# Hold-voltage cost of retention in a capacitorless gain cell

## Conventions and the claim

**Which terminal is the source.** In a two-transistor (2T) gain cell, an n-channel write transistor of width $W$ and length $L$ joins the write bit line to a storage node, which drives the gate of a read transistor. The node has a constant total capacitance $C$. Potentials are measured from the body of the write transistor. During the hold its gate sits at $V_{\rm hold}$, the bit line sits at zero, and the node potential $V$ starts at $V_0>0$. The bit line is therefore the source, and $V_{\rm hold}$ remains the gate–source voltage as the node falls. The allowed loss is $\Delta V<V_0$, so the lowest acceptable level is $V_1=V_0-\Delta V$. The elementary charge $q$ is positive, and $\phi=k_BT/q$.

**Where the swing comes from.** Take the channel potential to be flat along $L$ and independent of the contact potentials. Let it shift by $1/m$ of any change in gate voltage, with constant $m\ge1$. Raising a contact to potential $U$ lowers its electron Fermi level by $qU$. With Boltzmann statistics, the electron sheet density in equilibrium with that contact is

$$n(U)=n_T\,e^{-(V_T-V_{\rm hold})/(m\phi)}\,e^{-U/\phi}=n_T\,10^{-(V_T-V_{\rm hold})/S}\,e^{-U/\phi},\tag{1}$$

where $S=m\phi\ln10$ is the swing per decade.

**What the threshold means.** The constant $n_T$ is the value of (1) at $V_{\rm hold}=V_T$ and $U=0$. With $D$ the electron diffusion coefficient, define $I_c=qDn_T$. The threshold $V_T$ and the current $I_c$ form a pair: choosing $V_T$ higher by $S$ and $I_c$ ten times larger describes the same transistor.

**The claim.** Call $V_T-V_{\rm hold}$ the hold margin. The loss stays within $\Delta V$ for a time $t$ if

$$\boxed{V_T-V_{\rm hold}\ \ge\ S\log_{10}\frac{I_c\,(W/L)\,t}{C\,\Delta V}}\tag{2}$$

Under the change of threshold convention just described, both sides rise by $S$, so the limit on $V_{\rm hold}$ is unaffected.

## Route 1: integrate the charge balance

**The current is a diffusion current.** A flat potential drives no drift. In a steady state without generation or recombination, the diffusion flux is the same at every point of the channel. The density therefore falls linearly from $n(0)$ at the source to $n(V)$ at the node. Electrons flow toward the node, and the conventional current out of it is

$$I(V)=qDW\,\frac{n(0)-n(V)}{L}=I_{\rm off}\left(1-e^{-V/\phi}\right),$$

$$I_{\rm off}=I_c\,\frac WL\,10^{-(V_T-V_{\rm hold})/S}.\tag{3}$$

**The drain factor can be kept.** Let the channel follow the node quasi-statically. Charge conservation then reads

$$C\,\frac{dV}{dt}=-I_{\rm off}\left(1-e^{-V/\phi}\right).$$

Substitute $w=e^{V/\phi}-1$. Since $dw/dt=(e^{V/\phi}/\phi)\,dV/dt$, the equation becomes linear, $dw/dt=-I_{\rm off}\,w/(C\phi)$. Its solution gives

$$V(t)=\phi\ln\left[1+\left(e^{V_0/\phi}-1\right)e^{-I_{\rm off}t/(C\phi)}\right].$$

**From the waveform to a retention time.** The potential falls monotonically and reaches $V_1$ at

$$t_{\rm ret}=\frac{C\phi}{I_{\rm off}}\ln\frac{e^{V_0/\phi}-1}{e^{V_1/\phi}-1}=\frac{C\,(\Delta V+\delta)}{I_{\rm off}},$$

$$\delta=\phi\ln\frac{1-e^{-V_0/\phi}}{1-e^{-V_1/\phi}}.$$

The second form follows by taking the factor $e^{\Delta V/\phi}$ out of the ratio. Because $V_0>V_1>0$, the correction $\delta$ is positive.

**Solving for the margin.** The requirement $t_{\rm ret}\ge t$ means $I_{\rm off}\le C(\Delta V+\delta)/t$. Insert (3) and take the decimal logarithm. Multiplying by $-S$ reverses the inequality and leaves

$$V_T-V_{\rm hold}\ge S\log_{10}\frac{I_c\,(W/L)\,t}{C\,(\Delta V+\delta)}.\tag{4}$$

Within this model, (4) is necessary and sufficient. Condition (2) is sufficient, since it asks for more by $S\log_{10}(1+\delta/\Delta V)$. The two coincide in the limit $V_1/\phi\to\infty$, where $\delta$ vanishes.

**The stored zero is covered too.** With the bit line at potential $U$, the same diffusion argument gives $I=I_{\rm off}(e^{-U/\phi}-e^{-V/\phi})$. For $U\ge0$ and $V\ge0$ both exponentials lie between 0 and 1, so $|I|\le I_{\rm off}$. Condition (2) therefore also keeps a stored zero from rising by more than $\Delta V$ against a high bit line.

## Route 2: count the electrons that cross

**Replace the current by random walks.** This route starts again from (1) and uses neither (3) nor the equation for $V(t)$. Divide the channel into $M$ steps of length $a=L/M$, with site 0 at the source and site $M$ at the node. Each electron hops independently to each neighbouring site at rate $\Gamma$. Its mean-square displacement in free motion is $2\Gamma a^2t$, which identifies $D=\Gamma a^2$.

The bit line maintains a mean population $n(0)Wa$ on site 0. This population launches electrons onto site 1 as a Poisson stream of rate $\Gamma n(0)Wa$. An electron that returns to site 0 rejoins the bit line. One that reaches site $M$ is taken to stay on the node.

**Where the factor $1/L$ comes from.** Let $p_j$ be the probability that an electron on site $j$ reaches the node before it returns to the source. Its next hop is equally likely in either direction, so

$$p_j=\tfrac12\left(p_{j-1}+p_{j+1}\right),\qquad p_0=0,\qquad p_M=1.$$

Successive differences are equal, which gives $p_j=j/M$. A launched electron thus crosses with probability $1/M=a/L$, and the rate of crossings is

$$r=\Gamma\,n(0)\,Wa\,\frac aL=\frac{D\,n(0)\,W}{L}=\frac{I_c}{q}\,\frac WL\,10^{-(V_T-V_{\rm hold})/S}.\tag{5}$$

The step length has dropped out.

**The count is a Poisson variable.** Independent selection and independent delays turn a stationary Poisson stream into another stationary Poisson stream. The probability $P_k$ of $k$ arrivals during the hold therefore obeys

$$\frac{dP_k}{dt}=r\,(P_{k-1}-P_k),\qquad P_{-1}=0,$$

with $P_0=1$ at $t=0$. Multiplying by $z^k$ and summing gives $dG/dt=r(z-1)G$ for the generating function $G=\sum_kP_kz^k$. Hence

$$G=e^{\lambda(z-1)},\qquad P_k=\frac{\lambda^ke^{-\lambda}}{k!},\qquad\lambda=rt.$$

The first two derivatives of $G$ at $z=1$ show that the count $K$ has mean $\lambda$ and variance $\lambda$.

**The loss is a budget of electrons.** Each arrival lowers the node by $q/C$, so the allowed loss corresponds to $N=C\Delta V/q$ electrons. The mean loss stays within $\Delta V$ when $rt\le N$. By (5) this reads

$$10^{(V_T-V_{\rm hold})/S}\ge\frac{I_c\,(W/L)\,t}{qN}.$$

Since $qN=C\Delta V$, the decimal logarithm of this inequality is (2).

**A mean is not a guarantee for a single hold.** At equality in (2), $\lambda=N$ and the loss has standard deviation $\Delta V/\sqrt N$ about $\Delta V$. Add a further margin $m\phi\,y$ with $y>0$, which lowers the mean count to $\lambda=Ne^{-y}$. Markov's inequality applied to $e^{yK}$ gives

$$\Pr(K\ge N)\le e^{-yN}G(e^y)=\exp\left[-N\left(y-1+e^{-y}\right)\right].$$

The failure probability is therefore at most $\varepsilon$ if $y$ solves

$$N\left(y-1+e^{-y}\right)=\ln(1/\varepsilon).\tag{6}$$

The time $t$ does not appear in (6). The statistical allowance is a fixed addition to the margin, and a decade of retention still costs one $S$.

## The bound in a model cell

**Inputs.** Consider a model silicon 2T embedded cell that must hold for 100 µs at 85 °C. Its assumed parameters at that temperature are $m$ = 1.3, $I_c$ = 100 nA, $W/L$ = 2, $V_T$ = 0.4 V, $C$ = 1 fF, $V_0$ = 0.7 V and $\Delta V$ = 0.2 V. The results below belong to this model.

**By Route 1.** Here $\phi$ = 30.9 mV and $S$ = 92.4 mV per decade. The allowed current $C\Delta V/t$ is 2 pA, which lies 5 decades below $I_cW/L$. Condition (2) asks for a margin of 462 mV, so the gate must be held at or below −61.9 mV. A gate held at zero would retain the level for 21.4 µs, short of the target. The correction $\delta$ is 2.84 × 10⁻⁹ V, less than a millionth of $\Delta V$.

**By Route 2.** The budget is $N$ = 1248 electrons, and the standard deviation of the loss at the bound is 5.66 mV. For $\varepsilon$ = 1 × 10⁻⁹, equation (6) gives $y$ = 0.188, an additional margin of 7.54 mV.

## What each route assumes

**Both routes.** Both rest on (1) at the hold bias: nondegenerate electrons, a uniform temperature, constant $m$, and a flat channel potential that the node voltage does not shift. Both take $C$ and $D$ as constant and the transport as diffusive. Both take $V_0$ as the level after the word line has switched, with no later capacitive kicks. Both treat the channel as the single leakage path.

**Route 1 in addition.** Charge is continuous, and the density profile follows the node quasi-statically. The flow of electrons back from the node is retained, so (4) holds for any $V_1>0$. The outcome is one deterministic waveform.

**Route 2 in addition.** Electrons move independently, and the arrival stream is stationary from the start of the hold. The node absorbs electrons without emitting them, which is the limit $V_1/\phi\to\infty$ of Route 1. Charge is discrete, so the outcome is a distribution of losses, and (2) is the condition on its mean.

**Where one $S$ per decade ends.** Replacing $t$ by $10t$ in (2) adds $S$. Now relax the single-path premise by adding a constant loss current $I_p$ that the write gate does not control, and work in the limit $\delta\to0$. The budget becomes $(I_{\rm off}+I_p)\,t\le C\Delta V$. With $t_{\max}=C\Delta V/I_p$ and $t<t_{\max}$, this gives

$$V_T-V_{\rm hold}\ge S\log_{10}\frac{I_c\,(W/L)\,t}{C\,\Delta V}-S\log_{10}\left(1-\frac{t}{t_{\max}}\right).\tag{7}$$

For $10t<t_{\max}$, the decade from $t$ to $10t$ then costs

$$S\left[1+\log_{10}\frac{1-t/t_{\max}}{1-10t/t_{\max}}\right],$$

which exceeds $S$ and tends to $S$ as $t/t_{\max}\to0$. An assumed $I_p$ of 10 fA gives the model cell $t_{\max}$ = 20 ms and the following margins.

| Hold time (ms) | Margin from (2) (mV) | Margin from (7) (mV) |
|---|---|---|
| 0.100 | 461.9 | 462.1 |
| 1 | 554.3 | 556.4 |
| 10 | 646.7 | 674.5 |

At equality in (7) the channel current is $I_p(t_{\max}/t-1)$, so the second path carries the larger share once $t>t_{\max}/2$. The required margin diverges as $t\to t_{\max}$, and no hold voltage achieves a longer retention.

Up to what hold time does a decade of retention cost only one $S$? The plot shows the margins from (2) and (7) against $t$ for the model cell with $I_p$ = 10 fA; a margin above the horizontal line at $V_T$ = 0.4 V needs a negative gate voltage. Both curves rise by about 92.4 mV per decade up to 1 ms, but (7) asks for 27.8 mV more at $t_{\max}/2$ and climbs steeply as $t$ approaches $t_{\max}$ = 20 ms at the right edge.

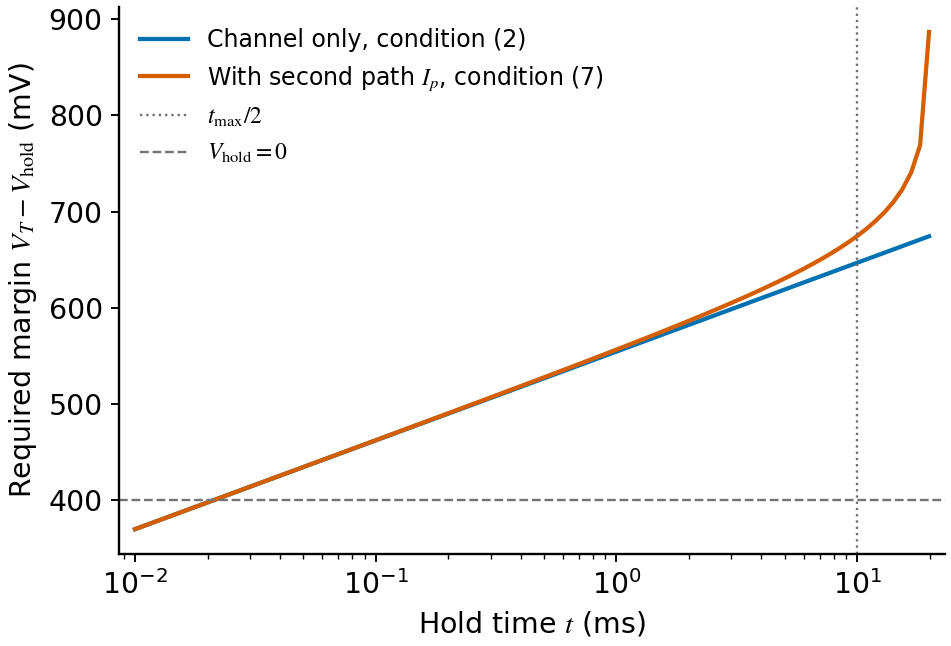

